# Appendix: The phase of a closed displacement loop and its response to changed conditions

## A.1 System and question

An electron of effective mass $m$ sits in a gate-defined parabolic quantum dot of a model semiconductor. Its motion along one axis $x$ is driven by a spatially uniform field, so that

$$H(t)=\frac{p^2}{2m}+\frac{m\omega^2x^2}{2}-F(t)\,x,\qquad F(t)=F_0\cos\nu t .$$

Here $F_0=q_eE_0>0$, with $q_e$ the elementary charge, $E_0$ the field amplitude and $\nu$ an angular frequency. Since the electron carries charge $-q_e$, the field is $-E_0\cos\nu t$. The motion is free of dissipation. The drive lasts from $t=0$ to $t=T$, with

$$\omega T=2\pi N,\qquad \nu T=2\pi M,$$

where $N$ and $M$ are different positive integers. The phase $\Phi$ acquired by the electron is counted relative to the undriven evolution with $F=0$ in the same dot, and it is not reduced modulo $2\pi$.

The reference case has an assumed mass $m=$ 0.2 $m_e$, with $m_e$ the free-electron mass, an assumed confinement energy $\hbar\omega=$ 1 meV, a field amplitude $E_0=$ 5000 V/m, $N=$ 10 and $M=$ 9. The drive then lasts 41.4 ps.

**Question.** What are the sign and size of the change in $\Phi$ if, each time starting from the reference case,

- (a) the field amplitude is doubled;
- (b) the drive frequency is raised so that $M=$ 11;
- (c) the confinement is stiffened so that $N=$ 11, at unchanged $m$, $F_0$, $\nu$ and $T$;
- (d) the electron starts in a displaced coherent state instead of the ground state;
- (e) the gates translate the parabola rigidly, with the potential at its minimum held at zero?

## A.2 Composition law

With $[a,a^\dagger]=1$ and $x_0=\sqrt{\hbar/(2m\omega)}$, the conventions are

$$x=x_0(a+a^\dagger),\qquad p=-\frac{i\hbar}{2x_0}(a-a^\dagger),\qquad D(\alpha)=e^{\alpha a^\dagger-\alpha^*a}.$$

The commutator $[a,\alpha a^\dagger-\alpha^*a]=\alpha$ is a number, which gives

$$D^\dagger(\alpha)\,a\,D(\alpha)=a+\alpha .$$

When $[X,Y]$ commutes with $X$ and $Y$, the Baker–Campbell–Hausdorff formula reads $e^Xe^Y=e^{[X,Y]/2}e^{X+Y}$. Taking $X=\alpha a^\dagger$ and $Y=-\alpha^*a$, one has $[X,Y]=|\alpha|^2$ and therefore

$$D(\alpha)=e^{-|\alpha|^2/2}e^{\alpha a^\dagger}e^{-\alpha^*a}.$$

For two displacements, $X=\beta a^\dagger-\beta^*a$ and $Y=\alpha a^\dagger-\alpha^*a$ give

$$[X,Y]=\beta\alpha^*-\beta^*\alpha=2i\,\mathrm{Im}(\beta\alpha^*),$$

$$D(\beta)D(\alpha)=e^{i\,\mathrm{Im}(\beta\alpha^*)}D(\alpha+\beta).$$

The right-hand factor acts first. A path from the origin is a product of small steps $D(d\alpha)$, each multiplying the accumulated $D(\alpha)$ from the left. In the limit of vanishing steps the product is $e^{i\Phi}D(\alpha)$ with

$$\Phi=\int\mathrm{Im}(\alpha^*d\alpha)=\int(u\,dv-v\,du),\qquad \alpha=u+iv .$$

On a closed path $D$ reduces to the identity. Green's theorem then gives

$$\Phi=2A_\alpha=\frac{A_{xp}}{\hbar}.$$

The areas are signed, positive for counterclockwise travel with $u$ or $x$ to the right and $v$ or $p$ upward, and repeated turns count repeatedly. The second equality follows from $x=2x_0u$ and $p=\hbar v/x_0$ for the mean values, hence $dx\,dp=2\hbar\,du\,dv$.

## A.3 The driven loop

In the interaction picture of the undriven dot, $a$ becomes $ae^{-i\omega t}$. The coordinates $u,v$ and the corresponding $x,p$ thus refer to axes that rotate with the free oscillation. The force produces the steps

$$d\alpha=\frac{i x_0F(t)}{\hbar}e^{i\omega t}dt .$$

Integration from $\alpha(0)=0$ yields

$$\alpha(t)=\frac{x_0F_0}{2\hbar}\left[\frac{e^{i(\omega-\nu)t}-1}{\omega-\nu}+\frac{e^{i(\omega+\nu)t}-1}{\omega+\nu}\right].$$

Both exponentials return to 1 at $T$, so the loop closes. The path is a sum of two circular motions with radii $x_0F_0/(2\hbar|\omega\mp\nu|)$. In $\int\mathrm{Im}(\alpha^*d\alpha)$ the constant part of $\alpha$ drops out because the path is closed. The cross terms between the circular motions oscillate at $2\nu$ and integrate to zero over $T$. What remains is, for each motion, the squared radius times the signed angle turned:

$$\Phi=\Phi_-+\Phi_+,\qquad \Phi_\mp=\frac{x_0^2F_0^2T}{4\hbar^2(\omega\mp\nu)} .$$

Inserting $x_0^2$ gives

$$\Phi=\frac{F_0^2T}{4m\hbar(\omega^2-\nu^2)} .$$

The reference case has $\Phi_0=$ 0.787 rad. Its sign is positive because $\nu<\omega$.

## A.4 Responses

### (a) Doubled field

**Reasoning.** Every step $d\alpha$ doubles, while its direction and timing stay the same. The loop is enlarged by a factor of 2 in both directions and traversed in the same sense. Its area, and with it the phase, grows by a factor of 4. Reversing the field would rotate the loop by $\pi$ about the origin and leave the phase unchanged.

**Calculation.** Replacing $F_0$ by $2F_0$ gives $\Phi=$ 3.15 rad, an increase of 2.36 rad.

### (b) Drive above resonance

**Reasoning.** The new $M$ lies as far above $N$ as the old one lay below it. The circular motion at $\omega-\nu$ keeps its radius but reverses its sense, so $\Phi_-$ changes sign at fixed magnitude. The motion at $\omega+\nu$ remains counterclockwise, and $\Phi_+$ stays positive. It added to $\Phi_-$ before and now opposes it. The phase must become negative, with a magnitude below that of the reference case.

**Calculation.** With $M'$ the new value of $M$,

$$\frac{\Phi}{\Phi_0}=\frac{N^2-M^2}{N^2-M'^2},$$

which equals −0.905. The phase is −0.712 rad, a change of −1.50 rad.

### (c) Stiffer confinement

**Reasoning.** The difference $\omega-\nu$ doubles. At fixed step length this halves the radius of the corresponding circular motion and quarters the area per turn, while the number of turns doubles. The net factor is one half. The steps also shorten, because $x_0^2\propto1/\omega$, which contributes a further factor $N/N'$, where $N'$ is the new value of $N$. Hence $\Phi_-$ falls to 0.455 of its former value. The same argument for $\omega+\nu$ multiplies $\Phi_+$ by 0.864. The phase stays positive, and its ratio to $\Phi_0$ lies between these two factors. It lies nearer the first, since $\Phi_->\Phi_+$ in the reference case.

**Calculation.** At fixed $m$, $F_0$, $\nu$ and $T$,

$$\frac{\Phi}{\Phi_0}=\frac{N^2-M^2}{N'^2-M^2},$$

which equals 0.475. The phase is 0.374 rad, a change of −0.413 rad.

### (d) Displaced initial state

**Reasoning.** The whole loop acts as $e^{i\Phi}$ times the identity. No property of the initial state enters, so the response is zero. In the $\alpha$ plane the loop is moved to another place without a change of area.

**Calculation.** For the initial coherent state $|\gamma\rangle=D(\gamma)|0\rangle$, the composition law gives at an intermediate point

$$e^{i\Phi(t)}D(\alpha)|\gamma\rangle=e^{i\Phi(t)+i\,\mathrm{Im}(\alpha\gamma^*)}|\alpha+\gamma\rangle .$$

The extra phase $\mathrm{Im}(\alpha\gamma^*)$ depends on $\gamma$ during the drive, but vanishes at $T$, where $\alpha=0$. The final phase is again 0.787 rad.

### (e) Rigidly translated parabola

**Reasoning.** The translated potential is

$$\frac{m\omega^2}{2}(x-d)^2=\frac{m\omega^2x^2}{2}-F x+\frac{F^2}{2m\omega^2},\qquad d(t)=\frac{F(t)}{m\omega^2}.$$

The force is the same as before, so the path in the $\alpha$ plane and its area do not change. The last term is a nonnegative energy without dependence on position. It contributes a negative phase, and $\Phi$ must decrease. This contribution carries the denominator $\omega^2$, whereas $\Phi_0$ carries the smaller denominator $\omega^2-\nu^2$. The reduction is therefore smaller than $\Phi_0$, and the total remains positive.

**Calculation.** The mean of $\cos^2\nu t$ over $T$ is $1/2$, so that

$$\Phi=\Phi_0-\frac{1}{\hbar}\int_0^T\frac{F^2}{2m\omega^2}dt=\frac{F_0^2T}{4m\hbar}\left[\frac{1}{\omega^2-\nu^2}-\frac{1}{\omega^2}\right]=\frac{\nu^2}{\omega^2}\Phi_0 .$$

The parabola travels with an amplitude of 1.90 nm. The total phase is 0.638 rad, a change of −0.150 rad. In this case the enclosed area still gives the phase of the displacement operators, while the total phase also contains the added energy term.

## A.5 Summary of the responses

All values belong to the model dot with the assumed mass and, except in (c), the assumed confinement energy.

| Changed condition | Direction of change | $\Phi$ (rad) | $\Phi/\Phi_0$ |
|---|---|---:|---:|
| Reference | none | 0.787 | 1 |
| (a) Field doubled | increase | 3.15 | 4 |
| (b) Drive above resonance | decrease, sign reversed | −0.712 | −0.905 |
| (c) Stiffer confinement | decrease | 0.374 | 0.475 |
| (d) Displaced initial state | none | 0.787 | 1 |
| (e) Rigid translation | decrease | 0.638 | 0.810 |

Changes (a) to (c) act through the area or sense of the loop, (d) moves the loop at fixed area, and (e) adds a phase at fixed loop.

How do the sign and size of the phase in the different cases depend on the field amplitude? The figure shows $\Phi$ against $E_0$ at fixed $m=$ 0.2 $m_e$ and $T=$ 41.4 ps, with $N=$ 10 and $M=$ 9 except for $M=$ 11 in (b) and $N=$ 11 in (c). Every curve grows in magnitude by a factor of 4 from the marked reference field to the right edge, where the field is doubled as in (a), and only the drive above resonance gives a negative phase.

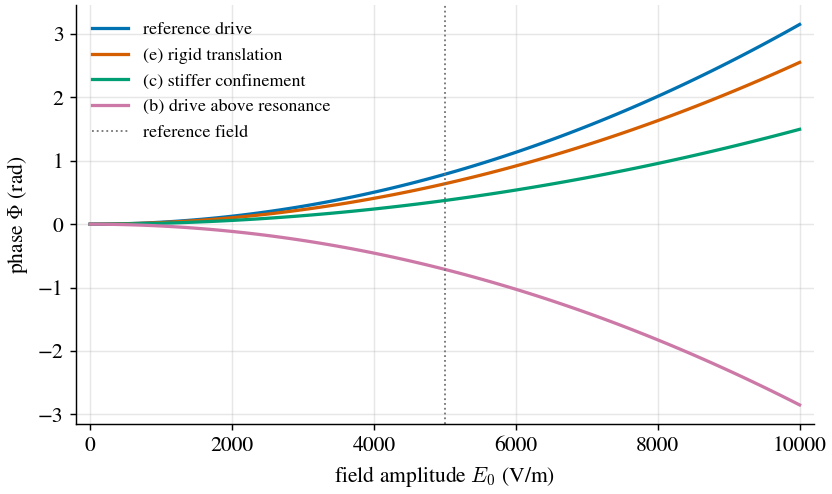

